# Bends and torsions at linearity: a wrong attempt and its repair

My first calculation below is **wrong**. It concludes that the derivative of a torsion stays finite when three of its atoms line up. The mended derivation shows that this derivative diverges, that the bend angle and its cosine fail at the same geometry, and that a pair of linear-bend coordinates stays smooth there.

## Geometry and conventions

I take a chain of four atoms, 1–2–3–4. Atoms 1, 2 and 3 are the O, C and O of a CO$_2$ molecule. Atom 4 is a surface atom to which oxygen 3 is bound, and it serves to fix the zero of the torsion. The unit vectors $\mathbf e_1$ and $\mathbf e_3$ point from the carbon to atoms 1 and 3, and the bond lengths $r$ and $r'$ are nonzero. The bend angle $\theta$ and its departure $\delta$ from linearity are defined by

$$\cos\theta=\mathbf e_1\cdot\mathbf e_3,\qquad \delta=\pi-\theta .$$

The molecule is bent by $\delta$ = 2°. I assume a model bond length $r=r'$ = 1.2 Å, so the lengths and derivatives quoted below belong to this model. Angles in formulas and derivatives are in radians.

I put the carbon at the origin, atom 3 on the positive $z$ axis, and atom 4 off that axis in the half plane $y=0$, $x>0$. Atom 1 is at $\mathbf r_1=(x,y,z)$, at a distance $\rho=r\sin\theta$ from the axis. The torsion $\varphi$ is the signed angle from the half plane containing atom 4 to the half plane containing atom 1, counted right-handed about $+z$. The unit normal of the plane 2–3–4 is $\hat{\mathbf y}$, and with the unit normal $\mathbf n$ of the plane 1–2–3 the arccos formula reads

$$|\varphi|=\arccos(\mathbf n\cdot\hat{\mathbf y}),\qquad \mathbf n=\frac{\mathbf e_3\times\mathbf e_1}{|\mathbf e_3\times\mathbf e_1|}. \tag{1}$$

The s-vector of a coordinate on an atom is its gradient with respect to that atom's position, the other atoms being held fixed. I write $\nabla$ for the gradient on atom 1 and $\mathbf s_1=\nabla\varphi$. The starting geometry is planar, with $\varphi=0$.

## The attempt (wrong)

Differentiating the cosine of the torsion gives

$$\mathbf s_1=-\frac{\nabla\cos\varphi}{\sin\varphi}. \tag{W1}$$

The denominator vanishes when the four atoms are coplanar. If atoms 1, 2 and 3 are collinear, the four atoms are coplanar too. I therefore take the trouble at linearity to be one more case of $\sin\varphi=0$, and I set out to cancel that factor.

The departure from coplanarity is measured by the component of $\mathbf e_1$ normal to the plane 2–3–4. It vanishes for the planar chain and for the linear chain, so I identify it with the troublesome sine:

$$\sin\varphi=\mathbf e_1\cdot\hat{\mathbf y}=\frac yr. \tag{W2}$$

Near $\varphi=0$ I have $\cos\varphi=\sqrt{1-\sin^2\varphi}$, hence $\nabla\cos\varphi=-\tan\varphi\,\nabla(y/r)$. The sine cancels in (W1):

$$\mathbf s_1=\frac{\hat{\mathbf y}-(y/r)\,\mathbf e_1}{r\cos\varphi}\;\longrightarrow\;\frac{\hat{\mathbf y}}{r}\qquad(y\to0). \tag{W3}$$

**Wrong answer:** the singularity is removable, the s-vector has length $1/r$ = 0.833 Å$^{-1}$ whatever the bend angle, and the torsion is a regular coordinate for CO$_2$ all the way to linearity.

## The symptom

I rotate atom 1 about the $z$ axis by a small angle $d\alpha$. By definition the torsion grows by $d\alpha$, while the atom moves by $(\hat{\mathbf z}\times\mathbf r_1)\,d\alpha$. A correct s-vector must therefore obey

$$\mathbf s_1\cdot(\hat{\mathbf z}\times\mathbf r_1)=1. \tag{2}$$

At $\varphi=0$ the cross product is $\rho\,\hat{\mathbf y}$, so (W3) gives $\rho/r=\sin\theta$ on the left. For my molecule that is 0.0349 in place of 1. At $\theta=\pi/2$ the wrong formula passes this test, so a check at a right angle would have hidden the mistake.

Finite differences locate the missing factor. I move atom 1 by $\pm\eta\,\mathbf n$, with $\eta$ = 0.0001 Å, and divide the change of the torsion by $2\eta$. I do this at $\varphi=0$, where $\sin\varphi$ vanishes, and at $\varphi=\pi/2$, where it equals 1.

| $\delta$ (degrees) | $1/r$ (Å$^{-1}$) | Slope at $\varphi=0$ (Å$^{-1}$) | Slope at $\varphi=\pi/2$ (Å$^{-1}$) |
|---|---|---|---|
| 20 | 0.833 | 2.44 | 2.44 |
| 2 | 0.833 | 23.9 | 23.9 |
| 0.2 | 0.833 | 239 | 239 |

The slope is the same at both torsion angles, and it grows about tenfold for each tenfold reduction of $\delta$. The growth is present where $\sin\varphi=1$, so a zero of $\sin\varphi$ cannot be its cause.

## The faulty line

The faulty line is (W2). In my frame $\theta$ and $\varphi$ are the polar angle and the azimuth of atom 1,

$$\mathbf r_1=r\,(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),$$

so the line should have read

$$\mathbf e_1\cdot\hat{\mathbf y}=\frac yr=\sin\theta\,\sin\varphi. \tag{3}$$

Coplanarity makes this product vanish, and it can do so in two ways. If $\sin\varphi=0$ with $\sin\theta\ne0$, atom 1 lies in the reference plane but off the axis, and both normals in (1) exist. If $\sin\theta=0$, atom 1 lies on the axis, $\mathbf n$ is $0/0$, and the torsion has no value. I charged both zeros to $\sin\varphi$. Having cancelled that factor, I believed I had also disposed of the zero of $\sin\theta$.

## The mended derivation

### The torsion

For $0<\theta<\pi$, equation (1) gives $\mathbf n=(-\sin\varphi,\cos\varphi,0)$ and $\cos\varphi=x/\rho$, with $\rho=\sqrt{x^2+y^2}$. Then

$$\nabla\cos\varphi=\frac{(y^2,\,-xy,\,0)}{\rho^3}=-\frac{\sin\varphi}{\rho}\,\mathbf n .$$

Inserting this in (W1), which is correct for $\sin\varphi\neq0$, I obtain

$$\boxed{\;\mathbf s_1=\frac{\mathbf n}{r\sin\theta},\qquad |\mathbf s_1|=\frac1{r\sin\theta}\;} \tag{4}$$

Since $\hat{\mathbf z}\times\mathbf r_1=\rho\,\mathbf n$, this satisfies (2). It also reproduces the slopes in the table.

The correct length $1/(r\sin\theta)$ from (4) is compared with my wrong length $1/r$ from (W3) in the plot, as a function of $\delta$ at $r$ = 1.2 Å, with the finite-difference slopes as points. The two lengths agree at a right angle and separate as the molecule straightens. The correct one passes through the points and diverges as $1/(r\delta)$, while the wrong one stays at 0.833 Å$^{-1}$.

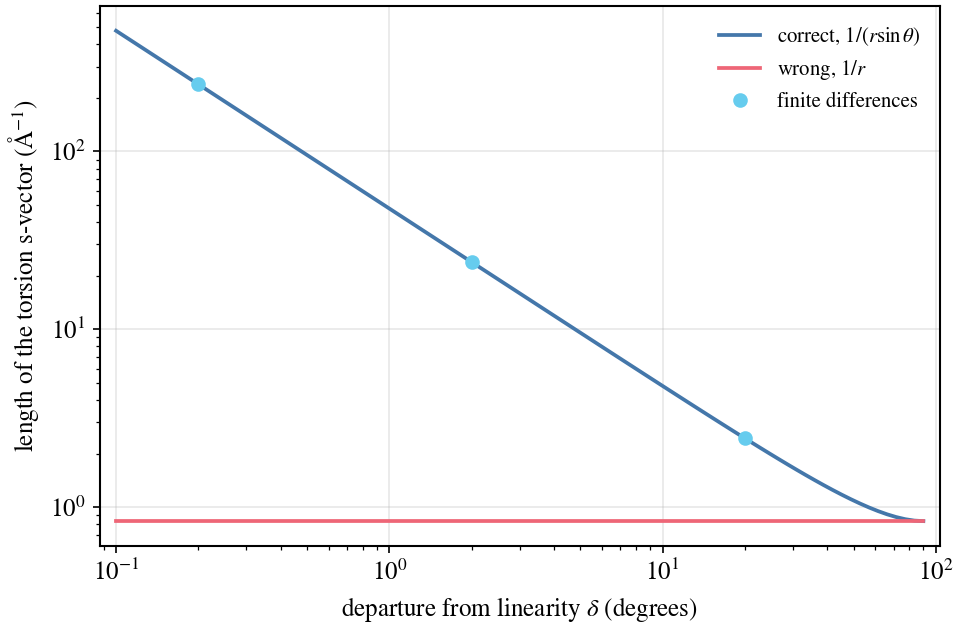

The factor $\sin\varphi$ has cancelled, and (4) extends continuously to $\varphi=0$ and $\varphi=\pi$. That singularity belongs to the arccos, which returns $|\varphi|$ and so folds the angle at these two values. The signed angle $\varphi=\operatorname{atan2}(y,x)$, taken modulo $2\pi$, is smooth for $\rho>0$ and has the gradient $(-y,x,0)/\rho^2$, which is (4) again.

The factor $\sin\theta$ survives any such rewriting. Around a circle of radius $\rho$ about the axis, the torsion gains $2\pi$ over a path of length $2\pi\rho$. Any angle that gains $2\pi$ on this circuit has a mean slope $1/\rho$ along it, so its gradient is unbounded as the circle shrinks.

### The bend

From $\cos\theta=z/r$ I get

$$\nabla\cos\theta=\frac{\mathbf e_3-\cos\theta\,\mathbf e_1}{r}=-\frac{\sin\theta}{r}\,\mathbf m,\qquad \nabla\theta=\frac{\mathbf m}{r}, \tag{5}$$

where $\mathbf m=(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ -\sin\theta)$ is a unit vector. The s-vector of the bend keeps the length $1/r$. As $\theta\to\pi$, however, its direction tends to $-(\cos\varphi,\sin\varphi,0)$, which depends on the side from which atom 1 approaches the axis. For $z<0$,

$$\theta=\pi-\arctan\frac{\rho}{|z|}\simeq\pi-\frac{\sqrt{x^2+y^2}}{r}$$

to leading order in $\rho/r$. The graph of $\theta$ over the $xy$ plane has a conical point at linearity, where no gradient exists.

To find the curvature of the cone I move atom 1 by $h\,\mathbf n$. This leaves $z$ unchanged and turns the bond length into $\sqrt{r^2+h^2}$, so the new angle obeys

$$\cos\theta(h)=\frac{r\cos\theta}{\sqrt{r^2+h^2}}=\cos\theta\left(1-\frac{h^2}{2r^2}+O(h^4)\right). \tag{6}$$

The first derivative of $\theta(h)$ vanishes at $h=0$. Differentiating twice then gives

$$\left.\frac{d^2\theta}{dh^2}\right|_{0}=\frac{\cot\theta}{r^2}=-\frac{\cot\delta}{r^2}\simeq-\frac{1}{r^2(\pi-\theta)}. \tag{7}$$

This divergence is compatible with a smooth energy. For a model bending energy $E=\tfrac12k\delta^2$ with a constant $k$, the curvature along $\mathbf n$ is $k\,\delta\cot\delta/r^2$, which tends to $k/r^2$. All of it comes from the product of the vanishing derivative $dE/d\theta$ and the diverging derivative (7).

### The cosine of the bend

The function $\cos\theta=\mathbf e_1\cdot\mathbf e_3$ is smooth at linearity, but by (5) its gradient on atom 1 has the length $\sin\theta/r$ and vanishes there. The gradient on atom 3 vanishes by the same formula with the atoms exchanged. The gradient on the carbon is minus the sum of the two, because a translation leaves the angle unchanged. At linearity, therefore, no displacement changes $\cos\theta$ to first order, and the linear relation between a Cartesian step and the change of this coordinate cannot be inverted.

### The linear-bend pair

I fix a unit reference axis $\mathbf a$ and two orthonormal vectors $\mathbf w_1,\mathbf w_2$ normal to it, and define

$$u=\mathbf w_1\cdot(\mathbf e_1+\mathbf e_3),\qquad v=\mathbf w_2\cdot(\mathbf e_1+\mathbf e_3). \tag{8}$$

Both are smooth for nonzero bond lengths. With the reference vectors held fixed, the gradients of $u$ on the three atoms are

$$\nabla_1u=\frac{\mathbf w_1-(\mathbf w_1\cdot\mathbf e_1)\mathbf e_1}{r},\qquad \nabla_3u=\frac{\mathbf w_1-(\mathbf w_1\cdot\mathbf e_3)\mathbf e_3}{r'},\qquad \nabla_2u=-\nabla_1u-\nabla_3u,$$

and those of $v$ follow with $\mathbf w_2$. For a linear molecule along $\mathbf a$ with $r=r'$, the gradients of $u$ on atoms 1, 2, 3 are $(1,-2,1)\,\mathbf w_1/r$. The nine-component gradients of $u$ and $v$ are then orthogonal, each with squared length $6/r^2$. They neither diverge nor vanish.

To relate the pair to the angle I use $|\mathbf e_1+\mathbf e_3|^2=2+2\cos\theta=4\sin^2(\delta/2)$, which gives

$$u^2+v^2=4\sin^2\frac\delta2-\big[\mathbf a\cdot(\mathbf e_1+\mathbf e_3)\big]^2 .$$

The sum $\mathbf e_1+\mathbf e_3$ is normal to the molecular axis, which I take along $\mathbf e_3-\mathbf e_1$. If $\mathbf a$ makes an angle $\gamma$ with that axis, the bracket is at most $2\sin(\delta/2)\sin\gamma$ in magnitude. Hence

$$4\sin^2\frac\delta2\,\cos^2\gamma\;\le\;u^2+v^2\;\le\;4\sin^2\frac\delta2 . \tag{9}$$

Thus $u^2+v^2=(\pi-\theta)^2$ to leading order, provided that the tilt $\gamma$ tends to zero with $\delta$.

In my frame I choose $\mathbf a=\hat{\mathbf z}$, $\mathbf w_1=\hat{\mathbf x}$ and $\mathbf w_2=\hat{\mathbf y}$, so that $\gamma=\delta/2$ and

$$u=\sin\delta\cos\varphi,\qquad v=\sin\delta\sin\varphi,\qquad u^2+v^2=\sin^2\delta=\delta^2-\tfrac13\delta^4+O(\delta^6). \tag{10}$$

The bend and the torsion act as polar coordinates in the $(u,v)$ plane, and linearity is its origin. Comparison with (3) also shows what my wrong attempt computed: $y/r$ is $v$, and $\hat{\mathbf y}/r$ is the s-vector of $v$ at $y=0$.

## The size of the error for CO$_2$ bent by 2°

Atom 1 lies $\rho$ = 0.0419 Å from the axis. The torsion s-vector has the length 23.9 Å$^{-1}$, against my wrong 0.833 Å$^{-1}$. I underestimated it by the factor $1/\sin\theta$ = 28.7, and its square by the factor 821.

To see the effect on a geometry step, I ask for a torsion change $\Delta\varphi$ = 10° made by moving atom 1 alone. The shortest displacement that delivers it to first order is $h\,\mathbf n$ with $h=\Delta\varphi/|\mathbf s_1|$. The torsion actually reached is $\arctan(h/\rho)$, and the new bend follows from (6).

| | Wrong s-vector (W3) | Correct s-vector (4) |
|---|---|---|
| Displacement $h$ (Å) | 0.209 | 0.00731 |
| Torsion reached (degrees) | 78.7 | 9.90 |
| New $\delta$ (degrees) | 10.1 | 2.03 |

The wrong step overshoots the requested torsion by the factor 7.9. It also multiplies $\delta$ by 5.0, although the step was meant to leave the bend unchanged to first order.

At the starting geometry the second derivative (7) of the bend is −19.9 Å$^{-2}$, and the gradient of $\cos\theta$ on atom 1 has the length 0.0291 Å$^{-1}$. For the pair (10), $u^2+v^2$ falls short of $\delta^2$ by the fraction 4.06 × 10⁻⁴, in agreement with the leading term $\delta^2/3$.

Correcting the s-vector leaves the torsion with a short range of linearity. The series of $\arctan(h/\rho)$ in $h$ has the radius of convergence $\rho$, set by the branch points at $h=\pm i\rho$. Along the same line $v=h/\sqrt{r^2+h^2}$, whose series has the radius $r$, larger by the factor 28.7. For the displacement of 0.209 Å, the first-order prediction with the correct s-vector is a torsion of 287°, against the 78.7° reached. The first-order prediction $v=h/r$ for the same displacement is too large by 1.5 %.